Dear colleague,

A carrier that starts with zero kinetic energy in a strong field $F$ reaches the ionisation threshold $E_T$ with the lucky-drift probability
\begin{equation}
P=e^{-x}+\frac{e^{-2rx^2}-e^{-x}}{1-2rx},\qquad x=\frac{E_T}{eF\lambda},
\end{equation}
and it contributes to the ionisation coefficient $\alpha$ the amount
\begin{equation}
\alpha\lambda=\frac{P}{x}.
\end{equation}
Here $\lambda$ is the mean free path and $rE_T$ is the mean energy lost per collision. Below I derive $P$ twice, first by adding the probabilities of histories and then by balancing steady fluxes. After that I list what each route assumes and work out numbers for model electrons and holes in GaAs.

\section*{Conventions and common premises}

I take $e>0$ and $F>0$ as magnitudes and measure $z$ along the force on the carrier. Energy $E$ is counted from the carrier's own band edge, upwards for electrons and downwards for holes. The same algebra then serves both carriers, each with its own $\lambda$, $r$ and $E_T$.

The band is parabolic with mass $m$, and $\lambda$ does not depend on energy. A trial starts at $z=0$ with $E=0$. The carrier first moves ballistically along the force, and in a path element $dz$ it collides with probability $dz/\lambda$.

The first collision randomises the direction of motion, and from then on the carrier drifts. At energy $E$ its speed is $v=\sqrt{2E/m}$ and the time between collisions is $\tau=\lambda/v$. For the drift velocity I take
\begin{equation}
v_d=\frac{eF\tau}{m}.
\end{equation}
Collisions remove energy at the mean rate $rE_T/\tau$, which defines the energy relaxation time
\begin{equation}
\tau_E=\frac{E}{rE_T/\tau}=\frac{E\tau}{rE_T}.
\end{equation}
The distance drifted in this time is the energy relaxation length. With $E=mv^2/2$ and $v\tau=\lambda$,
\begin{equation}
\lambda_E=v_d\tau_E=\frac{eF\tau^2E}{m\,rE_T}=\frac{eF\lambda^2}{2rE_T}.
\end{equation}
Mass and energy have both cancelled, so $\lambda_E$ is constant along the whole trial.

The model now replaces the gradual loss by a random event. In a time $dt$ of drift the carrier relaxes with probability $dt/\tau_E$, and relaxation ends the trial. Until then no energy is subtracted, so a surviving carrier has $E=eFz$ in both phases. It reaches threshold at $z_T=E_T/(eF)=x\lambda$ and ionises there.

One ratio governs the competition between the two lengths:
\begin{equation}
\kappa=\frac{\lambda}{\lambda_E}=\frac{2rE_T}{eF\lambda}=2rx .
\end{equation}
It contains the threshold energy, yet it stays fixed while the carrier climbs towards that threshold.

To pass from $P$ to $\alpha$, I charge the full length $z_T$ to every trial, whether it succeeds or fails. Then $\alpha=P/z_T$, which is $\alpha\lambda=P/x$.

\section*{First derivation: adding the histories}

Let $Q(E)$ be the probability that the carrier has not collided by the time it reaches energy $E$. Gaining $dE$ takes the path $dE/(eF)$, so
\begin{equation}
Q(E+dE)=Q(E)\left(1-\frac{dE}{eF\lambda}\right),\qquad Q(E)=e^{-E/(eF\lambda)} .
\end{equation}
A successful carrier has one of two histories. In the first it never collides before threshold. This has the probability
\begin{equation}
P_1=Q(E_T)=e^{-x}.
\end{equation}

In the second history the first collision falls between $E$ and $E+dE$, with $E<E_T$. Its probability is $Q(E)\,dE/(eF\lambda)$. The carrier must then drift over the remaining distance $(E_T-E)/(eF)$ without relaxing. A drift element $dz$ lasts $dz/v_d$ and carries the relaxation probability $dz/(v_d\tau_E)=dz/\lambda_E$. Survival over the remaining distance therefore has the probability
\begin{equation}
D(E)=\exp\left(-\frac{E_T-E}{eF\lambda_E}\right).
\end{equation}

The two steps of this history multiply, and different collision energies exclude each other, so their probabilities add:
\begin{equation}
P_2=\int_0^{E_T}\frac{dE}{eF\lambda}\,e^{-E/(eF\lambda)}
\exp\left(-\frac{E_T-E}{eF\lambda_E}\right).
\end{equation}
With $u=E/(eF\lambda)$ the drift exponent becomes $-\kappa(x-u)$, and
\begin{equation}
P_2=e^{-\kappa x}\int_0^x e^{-(1-\kappa)u}\,du
=\frac{e^{-\kappa x}-e^{-x}}{1-\kappa}.
\end{equation}
Inserting $\kappa=2rx$ and adding $P_1$ gives
\begin{equation}
P=P_1+P_2=e^{-x}+\frac{e^{-2rx^2}-e^{-x}}{1-2rx}.
\end{equation}

Adding the probabilities $P_1$ and $P_2$ of the two histories gives the total $P$, plotted here with both parts against $x$ at fixed $r=$ 0.0103, the value for the GaAs model below. The ballistic part $P_1$ falls steadily, while $P_2$ rises from zero, passes through a maximum and then supplies nearly all of $P$.

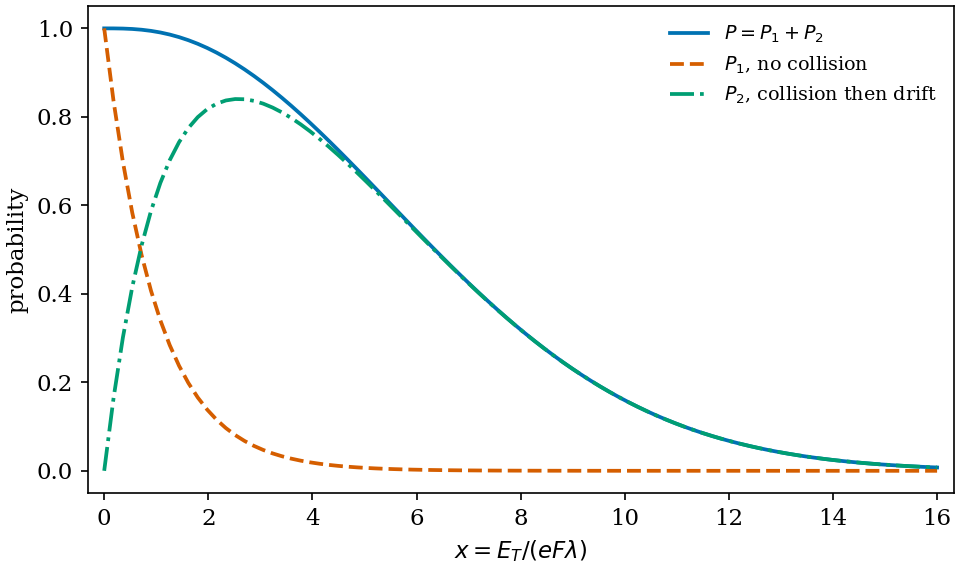

\section*{Second derivation: balancing steady fluxes}

Now inject carriers steadily at $z=0$, one per unit time, all with zero energy. Let $n_b(z)$ be the number of ballistic carriers per unit length and $n_d(z)$ that of drifting carriers. Their fluxes are $j_b=n_bv$ and $j_d=n_dv_d$. Relaxed carriers leave the count, and carriers that reach $z_T$ are removed there. The fraction that succeeds is then the total flux arriving at $z_T$.

Ballistic carriers leave their group at the rate $n_b/\tau=j_b/\lambda$ per unit length. The drifting group gains this amount and loses $n_d/\tau_E=j_d/\lambda_E$. In the steady state the fluxes obey
\begin{equation}
\frac{dj_b}{dz}=-\frac{j_b}{\lambda},\qquad
\frac{dj_d}{dz}=\frac{j_b}{\lambda}-\frac{j_d}{\lambda_E}.
\end{equation}
With $s=z/\lambda$ and a prime for $d/ds$,
\begin{equation}
j_b'=-j_b,\qquad j_d'=j_b-\kappa j_d .
\end{equation}

The total flux $j=j_b+j_d$ is what we need, so I eliminate the two groups. Adding the equations gives $j'=-\kappa j_d$. Hence, for $\kappa>0$, $j_d=-j'/\kappa$ and $j_b=j+j'/\kappa$. Differentiating once more,
\begin{equation}
j''=-\kappa j_d'=-\kappa j_b+\kappa^2j_d=-\kappa j-j'-\kappa j',
\end{equation}
which is the linear equation
\begin{equation}
j''+(1+\kappa)j'+\kappa j=0 .
\end{equation}

At injection all carriers are ballistic. This gives the two conditions $j(0)=1$ and $j'(0)=-\kappa j_d(0)=0$. The flux starts with zero slope because a carrier has to collide before it can relax.

The trial solution $e^{qs}$ requires $(q+1)(q+\kappa)=0$. For $\kappa\neq1$ we have $j=Ae^{-s}+Be^{-\kappa s}$ with $A+B=1$ and $A+\kappa B=0$. Therefore $B=1/(1-\kappa)$, $A=-\kappa/(1-\kappa)$, and
\begin{equation}
j(s)=\frac{e^{-\kappa s}-\kappa e^{-s}}{1-\kappa}.
\end{equation}
The threshold lies at $s=x$. Setting $\kappa=2rx$ there gives
\begin{equation}
P=j(x)=\frac{e^{-2rx^2}-2rx\,e^{-x}}{1-2rx}.
\end{equation}
Writing $-2rx\,e^{-x}=(1-2rx)e^{-x}-e^{-x}$ in the numerator turns this into the form found by the first route.

\section*{What each route assumes}

Both routes use the common premises: a parabolic band, constant $\lambda$, the stated drift velocity, relaxation as a single random event, and ionisation at a sharp threshold. The step to $\alpha\lambda=P/x$ adds the charge of length $z_T$ per trial.

The first route follows a single carrier and needs no steady state. It assumes that survival after the first collision depends on the remaining distance and not on earlier events. This is what allows the two probabilities to be multiplied. It also requires the list of histories to be complete and free of overlap, which the division by first collision ensures.

The second route assumes steady injection and carriers that do not influence one another, so that the balance is linear. It takes the drifting flux as $n_dv_d$, without a diffusion term, and thus lets nothing flow back towards $z=0$. The lack of memory enters here through loss rates proportional to the densities. No histories need to be listed.

\section*{Checks on the formula}

At $2rx=1$ numerator and denominator vanish together. The limit is finite:
\begin{equation}
P=(1+x)e^{-x}\qquad(2rx=1).
\end{equation}

At fixed $x$, $P\to1$ as $r\to0$, and $\alpha$ becomes $eF/E_T$: without loss, every trial succeeds. As $r\to\infty$ in the formula, $P\to e^{-x}$, and the ballistic history alone remains.

At fixed $r$ and small $x$,
\begin{equation}
P\simeq1-rx^3 .
\end{equation}
The terms in $x$ and $x^2$ are absent. Failure takes two events, a collision and then a relaxation, which gives $\kappa x^2/2$, and $\kappa$ supplies one more factor of $x$.

For given $r$ and $E_T$, $\alpha\lambda$ depends on field and mean free path through the product $F\lambda$.

\section*{Model electrons and holes in GaAs}

The gap of GaAs is 1.42 eV at 300 K (compiled value, Wing 2021). For both carriers I assume a threshold of 1.5 gaps, so $E_T=$ 2.13 eV. I also assume that each collision emits or absorbs one longitudinal optical phonon. Its wavenumber of 293 cm$^{-1}$ (compiled value, Han 2011) gives $\hbar\omega=$ 36.3 meV.

With phonon occupation $n$, let emission and absorption have the weights $n+1$ and $n$. The mean net loss per collision is then
\begin{equation}
rE_T=\hbar\omega\,\frac{(n+1)-n}{2n+1}=\hbar\omega\tanh\frac{\hbar\omega}{2k_BT}.
\end{equation}
At 300 K this is 22.0 meV, and $r=$ 0.0103. The mean free paths are assumed too: 5 nm for electrons and 4 nm for holes. The results below therefore belong to this model. The last row is $\alpha L$, the expected number of ionisations by one carrier over a path $L=$ 1000 nm.

\begin{center}
\begin{tabular}{lcccc}
 & electron & hole & electron & hole\\
\hline
$F$ (V/nm) & 0.04 & 0.04 & 0.05 & 0.05\\
$x$ & 10.7 & 13.3 & 8.52 & 10.7\\
$2rx$ & 0.220 & 0.275 & 0.176 & 0.220\\
$2rx^2$ & 2.34 & 3.66 & 1.50 & 2.34\\
$P$ & 0.123 & 0.0354 & 0.271 & 0.123\\
$1/(\alpha\lambda)=x/P$ & 86.6 & 376 & 31.5 & 86.6\\
$\alpha L$ & 2.31 & 0.664 & 6.35 & 2.89\\
\end{tabular}
\end{center}

The hole at the higher field has the same $P$ as the electron at the lower field, because $F\lambda$ is equal in the two columns. Between the two fields the ratio of the electron coefficient to the hole coefficient falls from 3.48 to 2.20.

In all four columns $2rx\,e^{-x}$ is less than a thousandth of $e^{-2rx^2}$. Dropping it leaves
\begin{equation}
\ln\left[P(1-2rx)\right]\simeq-2rx^2=-2r\left(\frac{E_T}{e\lambda}\right)^2\frac{1}{F^2}.
\end{equation}
In this approximation, with $r$, $E_T$ and $\lambda$ fixed, the left side plotted against $1/F^2$ is a straight line. A purely ballistic carrier would instead give $\ln P=-x$, a straight line against $1/F$.

When you compare coefficients, the length charged to a trial matters. Suppose that a new trial starts from zero energy at the very place where the last one ended. The mean length of a trial is then the integral of the surviving fraction,
\begin{equation}
\frac{\ell}{\lambda}=\int_0^xj(s)\,ds
=\frac{1}{1-2rx}\left[\frac{1-e^{-2rx^2}}{2rx}-2rx\left(1-e^{-x}\right)\right],
\end{equation}
and the coefficient is $P/\ell$. Since $j\le1$, $\ell$ cannot exceed $z_T$, and this coefficient is at least as large as $P/z_T$. For the model electron at 0.04 V/nm, $\ell/\lambda$ is 4.98 against $x=$ 10.7, which raises $\alpha$ by the factor 2.14. A mean free path fitted to measured coefficients thus depends on which count was used, although $P$ is the same in both.

Yours sincerely,\\
a theorist